# One percent limits for the α² shift, n = 3

I have plotted how far the α² fine-structure formula misses the exact Dirac result for a single electron on a point nucleus. The quantity tested is the relativistic shift, Dirac level minus Schrödinger level. The formula, in hartree, is

$$\delta E=-\frac{Z^4\alpha^2}{2n^3}\left(\frac1k-\frac{3}{4n}\right),\qquad k=j+\tfrac12 .$$

I left the curves labelled only by letters, to see whether I could assign the $j$ values from the plot.

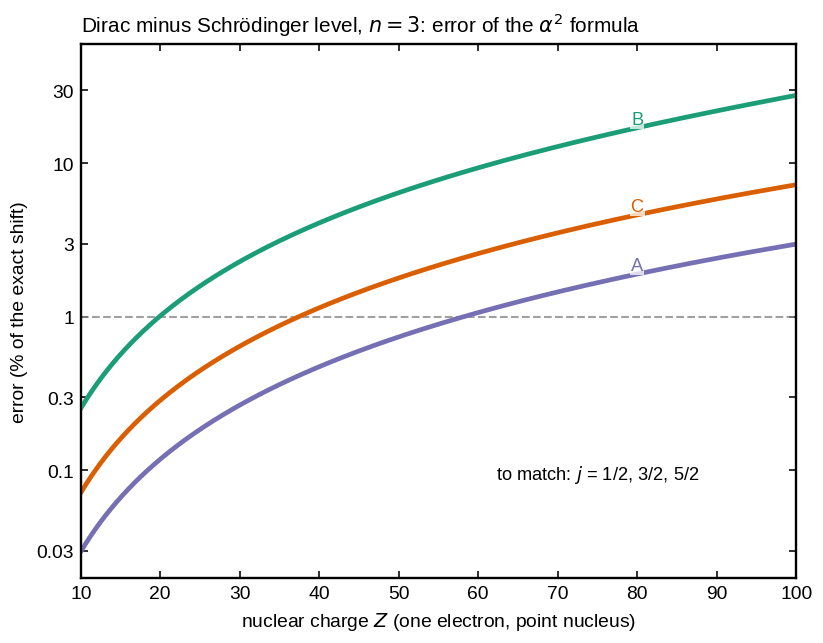

Following the dashed 1% line from left to right, I notice that the three crossings are spaced almost evenly in $Z$. The first is at about 20, the last just short of 60. That looks like $k=1,2,3$ times a common step, as if each electron felt an expansion parameter $Z\alpha/k$ instead of $Z\alpha$.

**Quick test.** For $k=n=3$ the Dirac level collapses to a single square root:

$$E=c^2\left(\sqrt{1-x}-1\right),\qquad x=(Z\alpha/3)^2 .$$

Expanding,

$$\frac{E}{c^2}=-\frac{x}{2}-\frac{x^2}{8}-\frac{x^3}{16}-\dots$$

The first term is Schrödinger, the second is the α² formula, and the third is the first thing the formula leaves out. So the relative error is about

$$\frac{x^3/16}{x^2/8}=\frac{x}{2}=\frac{(Z\alpha)^2}{18}.$$

Setting this to 0.01 gives $Z\alpha=\sqrt{0.18}=0.424$, so $Z=0.424\times137=58$. That is curve A, which must be $j=5/2$. The omitted term has the same sign as the one kept, so the formula makes the shift too small in magnitude.

**Guess for the other two.** Replace the 3 in $x$ by $k$:

$$\text{error}\approx\frac{(Z\alpha)^2}{2k^2},\qquad Z_{1\%}\approx 19.4\,k .$$

This puts $j=1/2$ at 19 and $j=3/2$ at 39. B and C are the obvious partners, but C reaches the dashed line slightly before 39. The spacing is not perfectly regular, so I checked the guess against the full next-order term of the Dirac expansion:

| $j$ | guessed coefficient of $(Z\alpha)^2$ | actual coefficient |
|---|---|---|
| 1/2 | 81/162 | 77/162 |
| 3/2 | 27/216 | 29/216 |
| 5/2 | 1/18 | 1/18 |

The crossing scales as one over the square root of the coefficient. C should therefore cross about 3.5% earlier than guessed, and B about 2.6% later. Both corrections go the right way. The $Z\alpha/k$ scaling is exact only for the single-square-root levels, $k=n$; for the other two it is a good approximation, because the extra terms nearly cancel.

**How far does the square law carry?** From 1% at $Z=20$, a pure $Z^2$ law would take B to 25% at $Z=100$. Its right-hand end lies visibly above that, so still higher orders have come in. The same extrapolation for A, from 1% at 58, gives $(100/58)^2\approx3.0\%$, and A does end there. At the same nuclear charge, one level has left the leading-error regime and the other has not.

**Working range, n = 3, for a shift good to 1%:**

- $j=1/2$: up to $Z\approx20$
- $j=3/2$: up to the place where C meets the dashed line
- $j=5/2$: up to $Z\approx58$

For other tolerances below a few percent, the error in percent is roughly $0.0027\,(Z/k)^2$. Doubling the allowed $Z$ costs a factor of four in accuracy.

These limits measure the formula against the point-nucleus Dirac equation. For real heavy ions, nuclear size and radiative corrections must be added separately, so switching to the exact Dirac expression removes only the error plotted here.